Augmentation functions of a Ti p–d pair in real and reciprocal space

Problem

I take one Ti site of an ultrasoft pseudopotential, with a p channel (l = 1) and a d channel (l′ = 2). The index i stands for a radial channel with its l and m, and j for one with l′ and m′. I write 𝐫 = r𝐮, where 𝐮 = (x, y, z) is a unit vector. The all-electron partial waves are ψ_i = R_i(r) Y_lm(𝐮), and the pseudo partial waves are φ_i = R_i^ps(r) Y_lm(𝐮). The radial functions are real and coincide for r ≥ r_c. The Y_lm are real spherical harmonics, orthonormal on the unit sphere. The augmentation function and its integral are

Q_ij(𝐫) = ψ_i ψ_j − φ_i φ_j = D_ij(r) Y_lm(𝐮) Y_l′m′(𝐮),   (1)

D_ij = R_i R_j − R_i^ps R_j^ps,   q_ij = ∫ Q_ij(𝐫) d³r.

With projectors β_i, the site adds Σ_ij q_ij |β_i⟩⟨β_j| to the overlap operator and Σ_ij ρ_ij Q_ij(𝐫) to the electron density. Here ρ_ij = Σ_ν f_ν ⟨Φ_ν|β_i⟩⟨β_j|Φ_ν⟩, summed over pseudo states Φ_ν with occupations f_ν. I count electrons, so Q_ij is a number density and q_ij is a pure number.

For the p–d pair I assume the model function

D(r) = D_0 s³(1 − s²)⁶ for s = r/r_c ≤ 1,   D(r) = 0 for s > 1,   (2)

with the assumed parameters r_c = 1.2 Å and D_0 = 50 Å⁻³. The factor s³ is the behaviour r^(l+l′) of a product of regular p and d waves at the origin. The site lies at the origin of a cubic cell with an assumed edge a = 10 Å. All numerical results below belong to this model.

I consider three pairs of orbitals: A = (p_z, d_z²), B = (p_x, d_xz) and C = (p_z, d_xy). The harmonics I need, with their signs fixed by these expressions, are

Y_1,0 = √(3/(4π)) z   (p_z)
Y_1,1 = √(3/(4π)) x   (p_x)
Y_2,0 = √(5/(16π)) (3z² − 1)   (d_z²)
Y_2,1 = √(15/(4π)) xz   (d_xz)
Y_2,−2 = √(15/(4π)) xy   (d_xy)
Y_3,0 = √(7/(16π)) (5z³ − 3z)
Y_3,2 = √(105/(16π)) z(x² − y²)
Y_3,−2 = √(105/(4π)) xyz

My Fourier convention is Q̃_ij(𝐆) = ∫ Q_ij(𝐫) exp(−i𝐆·𝐫) d³r, with 𝐆 = G𝐧 and 𝐧 a unit vector. The tasks are:

(a) Decompose Q_ij into angular momenta L and find the coefficients for the three pairs.
(b) Replace D in each L component by the assumed form K_L s^L (1 − s²)² inside r_c, choosing K_L so that the electrostatic potential outside r_c is unchanged.
(c) Derive the reciprocal-space form, and find q_ij and the dipole moment of each pair.
(d) Evaluate Q̃_ij of the replaced functions at 𝐆 = (2π/a)(2, 4, 4).
(e) Find the Fourier coefficient of the density that pair A contributes at this 𝐆 for an assumed ρ_ij = ρ_ji = 0.1.

Solution

(a) Angular decomposition

The harmonics are complete on the sphere, so I expand the product in (1):

Y_lm Y_l′m′ = Σ_LM c(LM; lm, l′m′) Y_LM,

c(LM; lm, l′m′) = ∫ Y_LM Y_lm Y_l′m′ dΩ.   (3)

The c are the Gaunt coefficients of the real harmonics. Under 𝐮 → −𝐮 the integrand takes the factor (−1)^(l+l′+L), so c vanishes unless l + l′ + L is even. The product Y_lm Y_l′m′ is a polynomial of degree l + l′ in x, y and z, and such a polynomial contains no harmonic of higher degree, so L ≤ l + l′. The integral is symmetric in its three factors, so the same argument gives l ≤ l′ + L and l′ ≤ l + L. The selection rules are therefore

|l − l′| ≤ L ≤ l + l′,   l + l′ + L even.   (4)

Inserting (3) in (1), I obtain

Q_ij(𝐫) = Σ_LM c(LM; lm, l′m′) Y_LM(𝐮) Q_ij^L(r).   (5)

At this stage Q_ij^L = D_ij for every allowed L; the label L lets me change the radial functions separately in part (b). For l = 1 and l′ = 2 the first rule admits L = 1, 2 and 3, and parity removes L = 2.

I find the coefficients with the Legendre polynomials P_1 = z, P_2 = (3z² − 1)/2 and P_3 = (5z³ − 3z)/2, using Y_L,0 = √((2L + 1)/(4π)) P_L. For pair A the product is (√15/(4π)) P_1 P_2, and P_1 P_2 = (2P_1 + 3P_3)/5. For pair B it is (√45/(4π)) x²z. Since x² + y² = 1 − z² and z − z³ = 2(P_1 − P_3)/5,

x²z = (P_1 − P_3)/5 + z(x² − y²)/2.

For pair C the product is (√45/(4π)) xyz, which is a multiple of a single harmonic. Collecting the normalisations gives

A: Y_1,0 Y_2,0 = [√(4/5) Y_1,0 + √(27/35) Y_3,0]/√(4π)
B: Y_1,1 Y_2,1 = [√(3/5) Y_1,0 − √(9/35) Y_3,0 + √(3/7) Y_3,2]/√(4π)
C: Y_1,0 Y_2,−2 = √(3/7) Y_3,−2/√(4π)

With the orbital labels suppressed, the nonzero coefficients c(L,M) are

A: c(1,0) = 0.2523, c(3,0) = 0.2478
B: c(1,0) = 0.2185, c(3,0) = −0.1430, c(3,2) = 0.1847
C: c(3,−2) = 0.1847

Pair C has no L = 1 part, which shows that the rules (4) are necessary for a nonzero coefficient but not sufficient.

(b) One radial function for each L

For a field point 𝐫′ = r′𝐮′ with r′ > r_c ≥ r, the multipole expansion reads

1/|𝐫 − 𝐫′| = Σ_LM [4π/(2L + 1)] [r^L/r′^(L+1)] Y_LM(𝐮) Y_LM(𝐮′).

When I integrate this against (5), orthonormality leaves each radial function in the single number

μ_L = ∫ r^(L+2) Q_ij^L(r) dr,   (6)

where the radial integral, like those below, runs from 0 to r_c. A replacement that keeps every allowed μ_L therefore keeps the potential outside the sphere.

For the model (2), the substitution t = s² turns (6) into Euler's beta integral:

μ_L = D_0 r_c^(L+3) ∫₀¹ s^(L+5) (1 − s²)⁶ ds = D_0 r_c^(L+3) Γ(3 + L/2) Γ(7)/[2Γ(10 + L/2)].

This gives μ_1 = 0.1095 Å and μ_3 = 0.05254 Å³.

The replacement is Q^L(r) = K_L s^L (1 − s²)² for s ≤ 1 and zero beyond. Its moment contains the integral

∫₀¹ s^(2L+2) (1 − s²)² ds = 1/(2L + 3) − 2/(2L + 5) + 1/(2L + 7) = 8/N_L,

with N_L = (2L + 3)(2L + 5)(2L + 7). Equating the two moments, I find

K_L = N_L μ_L/(8 r_c^(L+3)).   (7)

With N_1 = 5·7·9 and N_3 = 9·11·13, the amplitudes are K_1 = 2.078 Å⁻³ and K_3 = 2.831 Å⁻³. Neither depends on m or m′. Two radial functions thus serve all 3 × 5 orbital pairs of these two channels, and the dependence on the orbitals lies in the Gaunt coefficients.

(c) Reciprocal-space form, q_ij and dipoles

I use the Rayleigh expansion of the plane wave in spherical Bessel functions j_L,

exp(−i𝐆·𝐫) = 4π Σ_LM (−i)^L j_L(Gr) Y_LM(𝐧) Y_LM(𝐮).

It holds with real harmonics because they obey the addition theorem Σ_M Y_LM(𝐧) Y_LM(𝐮) = (2L + 1) P_L(𝐧·𝐮)/(4π). I multiply it by (5) and integrate over 𝐮. Orthonormality pairs each LM of the plane wave with the same LM of Q_ij, so that

Q̃_ij(𝐆) = 4π Σ_LM (−i)^L c(LM; lm, l′m′) Y_LM(𝐧) I_L(G),

I_L(G) = ∫ r² Q_ij^L(r) j_L(Gr) dr.   (8)

The premises are the form (5) and integrable radial functions that vanish beyond r_c, so (8) holds both before and after the replacement. Since r² dr carries Å³ and Q_ij^L carries Å⁻³, both I_L and Q̃_ij are pure numbers.

For small argument j_L(t) tends to t^L/(2L + 1)!!, and hence

I_L(G) → μ_L G^L/(2L + 1)!! as G → 0.   (9)

Every term with L > 0 vanishes at G = 0, so only L = 0 contributes to q_ij = Q̃_ij(0). With Y_0,0 = 1/√(4π), definition (3) gives c(00; lm, l′m′) = δ_ll′ δ_mm′/√(4π). Therefore

q_ij = δ_ll′ δ_mm′ ∫ r² D_ij(r) dr.   (10)

For all p–d pairs q_ij = 0, and they add nothing to the overlap operator. The zero comes from the angular integral: the radial integral of the model is ∫ r² D dr = 0.171.

The dipole moment 𝐝 = ∫ 𝐫 Q_ij d³r picks out L = 1, because the components of 𝐮 are √(4π/3) times the three Y_1,M. Pairs A and B contain Y_1,0 and no other L = 1 harmonic, so their dipoles point along z, with d_z = √(4π/3) c(1,0) μ_1:

A: d_z = 2μ_1/√15 = 0.0565 Å
B: d_z = μ_1/√5 = 0.0489 Å
C: 𝐝 = 0

These are moments of the electron number density; the electric dipoles are −e times them. Putting (9) into (8) gives Q̃_ij → −i𝐆·𝐝 to first order in G, in agreement with the direct expansion of exp(−i𝐆·𝐫). For pair C the transform starts at order G³.

(d) Values at the given wave vector

I set k = G r_c and define

S_L,n(k) = ∫₀¹ s^(L+2) (1 − s²)^n j_L(ks) ds.

The Bessel recurrence gives d[s^(L+2) j_(L+1)(ks)]/ds = k s^(L+2) j_L(ks). For n = 0 it yields S_L,0 = j_(L+1)(k)/k at once. For n ≥ 1 I integrate by parts. The boundary terms vanish at both ends, leaving S_L,n = (2n/k) S_(L+1),(n−1). After n such steps,

S_L,n(k) = 2^n n! j_(L+n+1)(k)/k^(n+1).   (11)

The replaced functions have n = 2, so

I_L(G) = 8 K_L r_c³ j_(L+3)(k)/k³.   (12)

For small k the ratio j_(L+3)(k)/k³ tends to k^L/(2L + 7)!!. With (7) and (2L + 7)!! = N_L (2L + 1)!!, this reproduces the limit (9).

The given wave vector has 𝐧 = (1, 2, 2)/3 and G = 12π/a = 3.770 Å⁻¹, so k = 4.524. The Bessel functions are j_4(k) = 0.1613 and j_6(k) = 0.03111, and (12) becomes

I_1 = 8 × 2.078 Å⁻³ × 1.728 Å³ × 0.1613/92.58 = 0.05005,
I_3 = 8 × 2.831 Å⁻³ × 1.728 Å³ × 0.03111/92.58 = 0.01315.

I collect the angular factors in W_L = 4π Σ_M c(L,M) Y_LM(𝐧). The phases are (−i)¹ = −i and (−i)³ = +i, so for a p–d pair (8) reduces to

Q̃_ij(𝐆) = i(−W_1 I_1 + W_3 I_3).   (13)

The transform is purely imaginary and odd in 𝐆, because Q_ij is real and odd in 𝐫. In the direction 𝐧 the harmonics are Y_1,0 = 0.3257, Y_3,0 = −0.1935, Y_3,2 = −0.3212 and Y_3,−2 = 0.4282. With the coefficients of part (a) I obtain

A: W_1 = 1.033, W_3 = −0.6025, Q̃ = −0.0596 i
B: W_1 = 0.8944, W_3 = −0.3975, Q̃ = −0.0500 i
C: W_1 = 0, W_3 = 0.9938, Q̃ = 0.0131 i

To find what the replacement has changed, I also transform the original D. For L = 3, definition (8) gives D_0 r_c³ S_3,6(k) = 0.0170. For L = 1, I write s³ = s − s(1 − s²) and get D_0 r_c³ [S_1,6(k) − S_1,7(k)] = 0.0665. The ratios of replaced to original integrals are 0.75 for L = 1 and 0.77 for L = 3, both below one. Matching the moments thus preserves the leading term (9) and the exterior potential, while it changes the transform at this finite G.

The original and replaced transforms rise together at small G, where both follow (9), and then part: for each L the replaced one reaches a lower maximum and falls to zero sooner. I plot I_L(G) for L = 1 and L = 3, from the model (2) and from (12), with r_c = 1.2 Å and D_0 = 50 Å⁻³ held fixed. The vertical line marks the given G = 3.770 Å⁻¹, which already lies outside the range where the two agree.

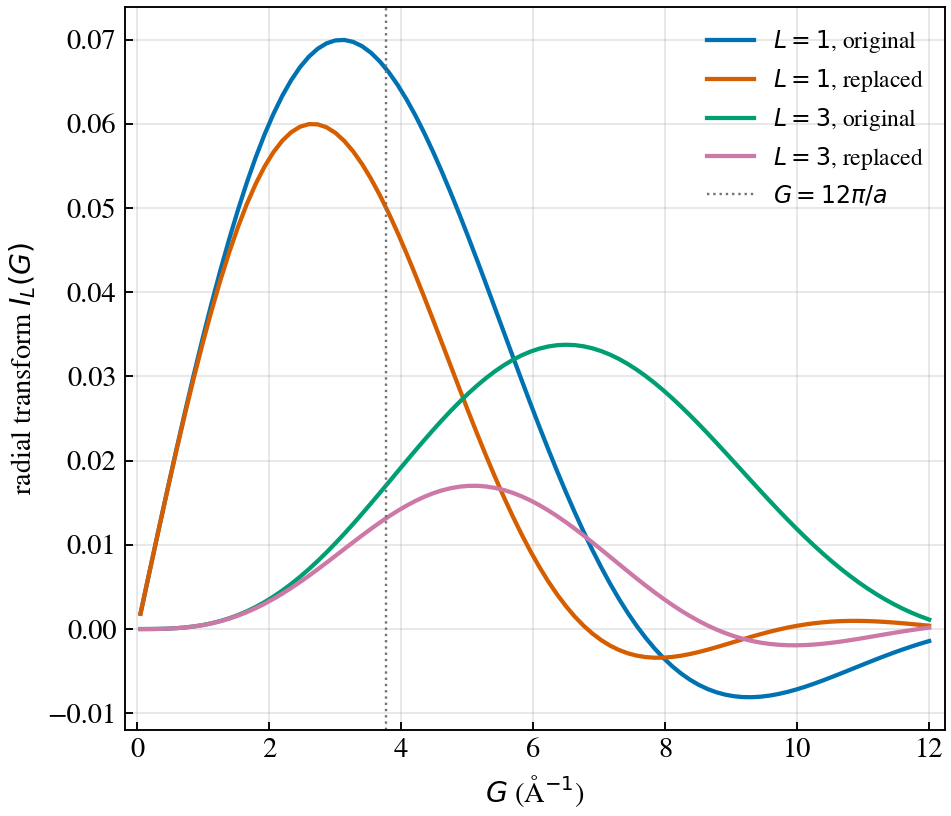

(e) Contribution to the density

I write the periodic augmentation density as Σ_𝐆 n(𝐆) exp(i𝐆·𝐫). The integral of the periodically repeated Q_ij over one cell equals the integral of a single Q_ij over all space, since exp(−i𝐆·𝐓) = 1 for every lattice vector 𝐓. For a site at the origin of a cell of volume V this gives

n(𝐆) = (1/V) Σ_ij ρ_ij Q̃_ij(𝐆).

Pair A enters twice, as ij and as ji, and Q_ij = Q_ji by (1). With V = a³ = 1000 Å³,

n(𝐆) = 2ρ_ij Q̃_A/V = ib,   b = −1.19 × 10⁻⁵ Å⁻³.

The coefficient at −𝐆 is the complex conjugate, so the two waves together add −2b sin(𝐆·𝐫) to the density, with −2b = 2.38 × 10⁻⁵ Å⁻³. The coefficient at 𝐆 = 0 is 2ρ_ij q_ij/V = 0. Pair A therefore leaves the electron count unchanged and gives the site a dipole moment of the number density of 2ρ_ij d_z = 0.0113 Å along z.